**Three-site check of the triplet sum rule**

I first derive the rule for a homogeneous classical system in a periodic volume $V$, open to particles at fixed $T$. The activity is $z$, and the potential energy $U$ does not depend on $z$. With $\beta=1/k_BT$,

$$\rho^{(n)}=\frac1\Xi\sum_{N\ge n}\frac{z^N}{(N-n)!}\int e^{-\beta U}\,d\mathbf r_{n+1}\cdots d\mathbf r_N .$$

Acting with $z\,\partial_z$ brings down $N=n+(N-n)$. The second part gives an integral over $\rho^{(n+1)}$, and the prefactor $1/\Xi$ gives $-\langle N\rangle$:

$$z\,\partial_z\rho^{(n)}=(n-\langle N\rangle)\rho^{(n)}+\int\rho^{(n+1)}\,d\mathbf r_{n+1}.$$

Since $\rho=\langle N\rangle/V$, I also have $z\,\partial_z\rho=\rho S(0)$, where $S(0)=(\langle N^2\rangle-\langle N\rangle^2)/\langle N\rangle$. Setting $n=2$, $\rho^{(2)}=\rho^2g$ and $\rho^{(3)}=\rho^3g_3$ gives, at constant $T$,

$$S(0)\,\rho\,\frac{\partial(\rho^2g)}{\partial\rho}=2\rho^2g(12)+\rho^3\int[g_3(123)-g(12)]\,d\mathbf r_3 .$$

**Model.** I take three equivalent adsorption sites on a model oxide surface, in equilibrium with a process gas. Each site holds at most one particle, and each occupied pair costs an energy $\varepsilon$. Here $z$ includes the single-site weight, and $\rho$ is the mean occupation per site. With $x=e^{-\beta\varepsilon}$, the eight configurations give

$$\Xi=1+3z+3xz^2+x^3z^3,$$

$$\rho=\frac{z+2xz^2+x^3z^3}{\Xi},\quad \rho^2g=\frac{xz^2+x^3z^3}{\Xi},\quad \rho^3g_3=\frac{x^3z^3}{\Xi}.$$

The integral becomes a sum over all three sites. Double occupation is forbidden, so $g_3$ vanishes when site 3 coincides with 1 or 2, but $-g$ is still counted there. The rule therefore reads

$$S(0)\,\rho\,\frac{d(\rho^2g)}{d\rho}=2\rho^2g+\rho^3(g_3-3g),\qquad S(0)=1+2\rho g-3\rho .$$

Differentiating the explicit densities with respect to $z$ and dividing, I get

$$\frac{d(\rho^2g)}{d\rho}=\frac{xz\,[2+3(1+x^2)z+6x^2z^2+2x^3z^3]}{1+4xz+3x(1+x^2)z^2+4x^3z^3+x^4z^4}.$$

This equals the slope from the sum rule identically in $x$ and $z$. The denominator is $\Xi^2\,d\rho/dz$ and is positive, so $\rho$ determines $z$.

**Numbers.** I set $T=$ 600 K and $z=$ 2, with an assumed repulsion $\varepsilon=$ 0.05 eV. For an independent slope I solve for $z$ at densities shifted by $\pm$0.0001 and take the central difference of $\rho^2g$.

| Quantity | Value |
|---|---|
| $\rho$ | 0.4567 |
| $g$ | 0.7832 |
| $g_3$ | 0.3846 |
| $S(0)$ | 0.3453 |
| slope, density shifts | 0.8849 |
| slope, triplet sum | 0.8849 |

**Closure test.** Kirkwood superposition replaces $g_3$ by $g^3$ for three distinct sites. Keeping the model's $\rho$, $g$ and $S(0)$, I find that the slope shifts by

$$\Delta=\frac{\rho^2(g^3-g_3)}{S(0)} .$$

Here $g^3=$ 0.4804 exceeds $g_3$, and the predicted slope rises to 0.9428. The density derivative of the pair function thus exposes the closure's triplet error, although the pair function supplied to it is the model's own.

Repulsion $\varepsilon$ is varied at fixed $T=$ 600 K and $z=$ 2, and the curve shows the resulting slope shift $\Delta$. The shift vanishes without repulsion, passes through a maximum at a repulsion somewhat above the tabulated case, and falls back towards zero when the repulsion is strong.

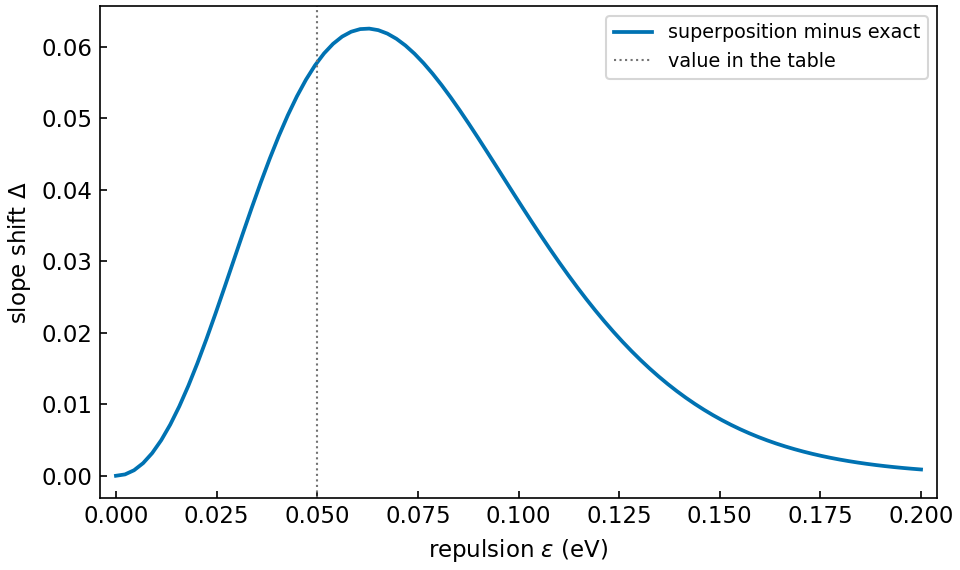

